# Logarithmic breakdown of Knudsen diffusivity in a flat slit

## Statement

**Premises.**

1. Two parallel plates of infinite width, separated by a gap $h$, form a slit of length $L$. The reduced length is $\ell=L/h$.
2. The flow is steady. Molecules do not collide with one another and move in straight lines between the walls.
3. The plates neither consume nor create molecules. Each molecule is re-emitted from its point of impact according to the cosine law, whatever its direction of arrival.
4. The entrance opens on a reservoir of Maxwellian gas with number density $n_0$, temperature $T$ and molecular mass $m$. Nothing returns through the far end, which is either open to vacuum or closed by a face that absorbs every molecule.

**Definitions.** By kinetic theory the reservoir sends the flux density $\Gamma_0=n_0\bar v/4$ into the entrance, where $\bar v=\sqrt{8k_BT/\pi m}$ is the mean speed. The transmission probability $W$ is the fraction of entering molecules that reach the far end. The net flux density averaged over the gap is then $J=W\Gamma_0$. The effective Knudsen diffusivity is defined by $J=D_{\mathrm{eff}}\,n_0/L$, so that

$$D_{\mathrm{eff}}=\frac{\bar v h}{4}\,\ell W. \tag{1}$$

**Result.** Let $s=\sqrt{1+\ell^2}$. For every $\ell>0$ the transmission probability satisfies $W_-\le W\le W_+$, with

$$W_-=\frac{\ell^2}{s^3}\left(\operatorname{arsinh}\ell+\operatorname{arsinh}\frac1\ell\right)-\frac{\ell-1}{s^2}, \tag{2}$$

$$W_+=\frac{\operatorname{arsinh}\ell}{\ell}+\frac{1}{3(s+\ell)}-\frac{2}{3(s+1)}. \tag{3}$$

For $L/h\to\infty$ the two bounds have the same leading term, and

$$W=\frac hL\left[\ln\frac Lh+O(1)\right],\qquad D_{\mathrm{eff}}=\frac{\bar v h}{4}\left[\ln\frac Lh+O(1)\right]. \tag{4}$$

At fixed gap $D_{\mathrm{eff}}$ grows without bound with the length. Under premises 1–4 the slit therefore has no length-independent Knudsen diffusivity.

## Derivation

The proof expresses $W$ as the minimum of a quadratic functional. The Cauchy–Schwarz inequality bounds this minimum from below, and a trial function bounds it from above. All distances are in units of $h$; both $x$ and $y$ denote positions along the slit, which occupies $0<x<\ell$.

### Step 1. Distribution of flight lengths

Write the direction of an emitted molecule as $(\cos\psi\sin\varphi,\ \sin\psi,\ \cos\psi\cos\varphi)$. The components lie along the length, along the width and along the wall normal, and both angles run from $-\pi/2$ to $\pi/2$. The element of solid angle is $d\Omega=\cos\psi\,d\psi\,d\varphi$. The cosine law assigns to it the probability

$$\frac1\pi\cos\psi\cos\varphi\,d\Omega=\frac1\pi\cos^2\psi\,\cos\varphi\,d\psi\,d\varphi .$$

Nothing depends on the position across the width, so $\psi$ can be integrated out. The integral of $\cos^2\psi$ is $\pi/2$, which leaves $\tfrac12\cos\varphi\,d\varphi$.

The molecule meets the opposite plate after a displacement $u=\tan\varphi$ along the slit. With $\cos\varphi=(1+u^2)^{-1/2}$ and $d\varphi=du/(1+u^2)$, the probability density of $u$ is

$$K(u)=\frac{1}{2(1+u^2)^{3/2}}. \tag{5}$$

The integrals needed below follow from four antiderivatives, in which $r=\sqrt{1+u^2}$:

$$\int\frac{du}{r^3}=\frac ur,\qquad \int\frac{u\,du}{r^3}=-\frac1r,\qquad \int\frac{u^2du}{r^3}=\operatorname{arsinh}u-\frac ur,\qquad \int\frac{u^3du}{r^3}=r+\frac1r. \tag{6}$$

The first two show that the even function $K$ integrates to 1 and that the mean of $|u|$ is 1. The probability of a forward displacement greater than $x$ is

$$S(x)=\int_x^\infty K(u)\,du=\frac12\left(1-\frac{x}{\sqrt{1+x^2}}\right).$$

### Step 2. Balance at the walls

The reservoir illuminates both plates alike, so each generation of rebounds is the same on both. Let $\Gamma_0f(x)$ be the flux density emitted by either plate.

The reservoir can be replaced by a continuation of the plates to $x<0$ that emits $\Gamma_0$ by the cosine law. Such plates emit $\Gamma_0/\pi$ per unit solid angle and projected area, as the reservoir does, and this intensity is constant along a straight flight. Every ray traced backwards from the entrance meets one of the continued plates, apart from rays parallel to them, which have zero measure. The incoming stream is thus unchanged. In the same way the far end is replaced by plates at $x>\ell$ that emit nothing. The end conditions become

$$f(x)=1\quad(x<0),\qquad f(x)=0\quad(x>\ell). \tag{7}$$

Inside the slit emission equals arrival, by premises 2 and 3:

$$f(x)=\int_{-\infty}^{\infty}K(x-y)f(y)\,dy\qquad(0<x<\ell). \tag{8}$$

The part of the kernel that lies inside the slit has the weight $1-S(x)-S(\ell-x)\le1-2S(\ell)<1$. By the contraction mapping theorem, (7) and (8) have a unique bounded solution.

A molecule is transmitted when it leaves a point $x<\ell$ on a flight that would end at $y>\ell$. Per unit width, the two plates together emit $2h\Gamma_0f(x)\,dx$ molecules per unit time from the interval $dx$, while $h\Gamma_0$ enter the slit. Hence

$$W=2\int_{-\infty}^{\ell}dx\int_\ell^\infty dy\,K(x-y)f(x). \tag{9}$$

### Step 3. A minimum principle

For bounded functions $g$ and $k$ that are constant on each side of the slit, define

$$B[g,k]=\iint K(x-y)\,[g(x)-g(y)]\,[k(x)-k(y)]\,dx\,dy,\qquad E[g]=B[g,g]\ge0,$$

with both integrals over the whole line. At a fixed separation $u=y-x$ the integrand vanishes outside an $x$-interval of length $\ell+|u|$. Since the mean of $|u|$ is finite, the integrals converge absolutely and their order may be exchanged.

Suppose that $k$ vanishes outside the slit. Because $K$ is even, the terms in $k(x)$ and $k(y)$ contribute equally, and (8) gives

$$B[f,k]=2\int_0^\ell k(x)\left[f(x)-\int_{-\infty}^\infty K(x-y)f(y)\,dy\right]dx=0. \tag{10}$$

Let $\chi$ be the step function equal to 1 for $x<\ell$ and to 0 for $x>\ell$. The difference $f-\chi$ vanishes outside the slit, so (10) gives $E[f]=B[f,\chi]$. The difference $\chi(x)-\chi(y)$ is zero unless $x$ and $y$ lie on opposite sides of $\ell$. The two orderings contribute equally, and $f$ is zero beyond $\ell$, so $B[f,\chi]$ is the right side of (9). Thus $E[f]=W$.

Now let $g$ be any bounded function with the end values (7). Then $k=g-f$ vanishes outside the slit, and by (10) $E[g]=E[f]+E[k]$. Therefore

$$W=E[f]\le E[g]. \tag{11}$$

Sorting the pairs of points by their separation and inserting (5) puts the functional in the form

$$E[g]=\int_0^\infty\frac{e_g(u)}{(1+u^2)^{3/2}}\,du,\qquad e_g(u)=\int_{-\infty}^\infty[g(x)-g(x+u)]^2\,dx. \tag{12}$$

### Step 4. Lower bound

For $u>0$ the difference $f(x)-f(x+u)$ vanishes outside $-u\le x\le\ell$, an interval of length $\ell+u$. Its integral is fixed by (7), because the contributions from inside the slit cancel:

$$\int_{-u}^{\ell}[f(x)-f(x+u)]\,dx=\int_{-u}^0f\,dx-\int_\ell^{\ell+u}f\,dx=u.$$

The Cauchy–Schwarz inequality then gives $u^2\le(\ell+u)\,e_f(u)$. With (11) and (12),

$$W\ge\int_0^\infty\frac{u^2\,du}{(u+\ell)(1+u^2)^{3/2}}\equiv W_-.$$

Partial fractions split the integrand:

$$\frac{u^2}{(u+\ell)\,r^3}=\frac1{s^2}\left[\frac{\ell^2}{(u+\ell)\,r}+\frac{u-\ell}{r^3}\right].$$

By (6), the second term in the bracket integrates to $1-\ell$. In the first, put $u=\tan\varphi$ and define $\varphi_0$ by $\tan\varphi_0=1/\ell$, so that $\sin\varphi+\ell\cos\varphi=s\cos(\varphi-\varphi_0)$. An antiderivative of $1/\cos\theta$ is $\operatorname{arsinh}(\tan\theta)$, and so

$$\int_0^\infty\frac{du}{(u+\ell)\,r}=\frac1s\int_0^{\pi/2}\frac{d\varphi}{\cos(\varphi-\varphi_0)}=\frac1s\left(\operatorname{arsinh}\ell+\operatorname{arsinh}\frac1\ell\right).$$

The two terms together give (2).

### Step 5. Upper bound

Take the trial function $g(x)=1-x/\ell$ inside the slit, with the end values (7). As a function of $x$, the difference $g(x)-g(x+u)$ is a trapezoid. With $a=\min(u,\ell)$, its height is $a/\ell$, its plateau has the width $|\ell-u|$, and each flank has the width $a$. Its square integrates to $(a/\ell)^2(|\ell-u|+2a/3)$, that is,

$$e_g(u)=\frac{u^2}{\ell}-\frac{u^3}{3\ell^2}\quad(u\le\ell),\qquad e_g(u)=u-\frac\ell3\quad(u\ge\ell).$$

Inserting this in (12) and using (6) term by term yields

$$E[g]=\frac1\ell\left(\operatorname{arsinh}\ell-\frac\ell s\right)-\frac{1}{3\ell^2}\left(s+\frac1s-2\right)+\frac1s-\frac\ell3\left(1-\frac\ell s\right).$$

The terms $-1/s$ and $+1/s$ cancel. With $(\ell^4-1)/s=(\ell^2-1)s$ the rest becomes

$$E[g]=\frac{\operatorname{arsinh}\ell}{\ell}+\frac{s-\ell}{3}-\frac{2(s-1)}{3\ell^2}.$$

Since $s-\ell=1/(s+\ell)$ and $(s-1)/\ell^2=1/(s+1)$, this equals $W_+$ of (3), and (11) gives $W\le W_+$.

### Step 6. The long slit

For large $\ell$ we have $\operatorname{arsinh}\ell=\ln2\ell+O(\ell^{-2})$, $\operatorname{arsinh}(1/\ell)=O(\ell^{-1})$ and $s=\ell+O(\ell^{-1})$. The bounds become

$$\ell W_-=\ln2\ell-1+O(\ell^{-1}),\qquad \ell W_+=\ln2\ell-\tfrac12+O(\ell^{-1}),$$

where the constant $-\tfrac12$ arises as $\tfrac16-\tfrac23$. The difference $\ell W-\ln\ell$ is thus confined between two bounded functions. This proves the first part of (4), and (1) gives the second.

Step 6 is illustrated by plotting the full bounds (2) and (3) on the reduced diffusivity $\ell W=4D_{\mathrm{eff}}/\bar vh$ against $\ell$ on a logarithmic axis, together with the leading term $\ln\ell$. For long slits the bounds become parallel straight lines a distance $\tfrac12$ apart, with the leading term between them. The exact value is confined to this band, so it keeps rising with the length, whereas a length-independent diffusivity would appear as a horizontal line.

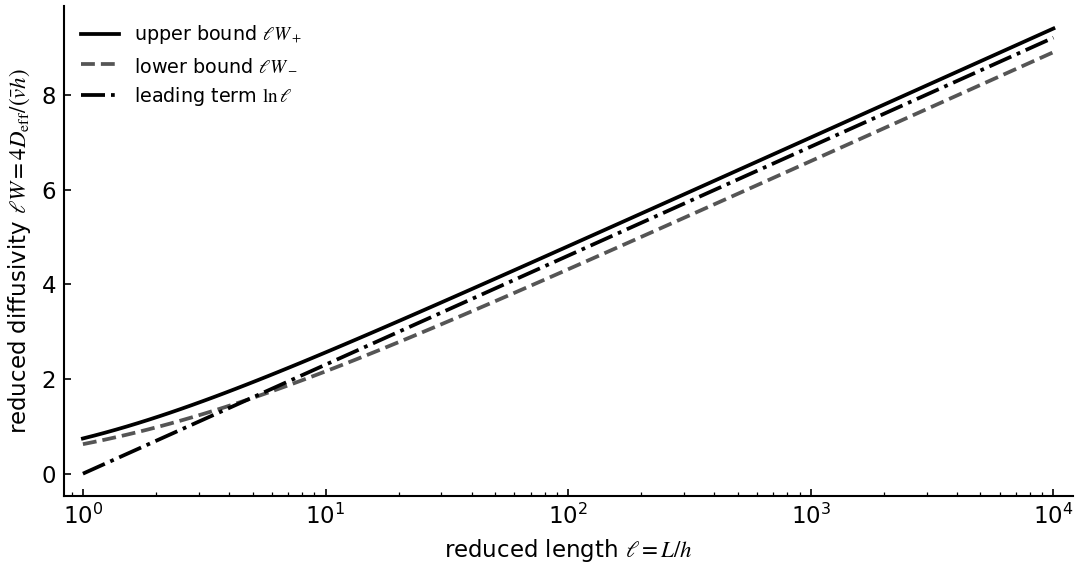

Suppose that the flow obeyed Fick's law with a finite diffusivity $D$ independent of $L$. For any end densities between 0 and $n_0$, the steady flux density would satisfy $JL/n_0\le D$. But $JL/n_0=D_{\mathrm{eff}}$ exceeds every fixed value when $L$ is large enough. No such $D$ exists, which completes the proof.

### Origin of the logarithm

Molecules that cross the slit without touching a plate correspond to the part $x<0$ of (9). They contribute $2\int_\ell^\infty S\,dx=s-\ell$, which tends to $1/(2\ell)$ and contains no logarithm. The logarithm in Step 5 comes from the second moment of the flights shorter than the slit,

$$\int_{-\ell}^{\ell}u^2K(u)\,du=\operatorname{arsinh}\ell-\frac\ell s=\ln2\ell-1+O(\ell^{-2}).$$

Because $K$ falls as $|u|^{-3}$, each decade of flight length between the gap and the slit length adds asymptotically the same amount to this moment. The full second moment diverges, and the length of the slit supplies the cutoff.

## Numerical illustration: SF₄ in a microfabricated cavity

Consider a cavity with a gap of 500 nm and a length of 500 µm, so that $\ell$ = 1000. It is modelled as an infinitely wide slit with diffuse, non-consuming plates and a far end that returns nothing. The entrance is exposed to SF₄, of molecular mass 108.05 amu, at 300 K and a pressure $p$ of 0.1 Pa.

The ideal-gas density is $n_0=p/k_BT$ = 2.41 × 10¹³ cm⁻³. With an assumed hard-sphere diameter $d$ of 0.5 nm, the model gas has a mean free path $1/(\sqrt2\,\pi d^2n_0)$ of 37 mm, or 75 times the cavity length, and it is treated as collisionless.

The mean speed is 242 m/s, the entering flux density is $\Gamma_0$ = 1.46 × 10¹⁷ cm⁻² s⁻¹, and the prefactor in (1) is $\bar vh/4$ = 0.303 cm²/s. Equations (1)–(4) give the following values for the model cavity.

| Formula | $W$ (%) | $D_{\mathrm{eff}}$ (cm²/s) | $J$ (cm⁻² s⁻¹) |
|---|---|---|---|
| Lower bound (2) | 0.660 | 2.00 | 9.66 × 10¹⁴ |
| Leading term $(h/L)\ln(L/h)$ | 0.691 | 2.09 | 1.01 × 10¹⁵ |
| Upper bound (3) | 0.710 | 2.15 | 1.04 × 10¹⁵ |

The leading term lies between the bounds, and the half-width of the interval is 3.6 % of its midpoint.

If the same cavity is shortened to 50 µm, (1) and (3) limit its effective diffusivity to at most 1.46 cm²/s, which is below the lower bound for the full length. The flux through the full cavity is therefore at least 1.37 times the flux that Fick's law predicts with the diffusivity of the shortened one, although the gas, the temperature and the gap are the same.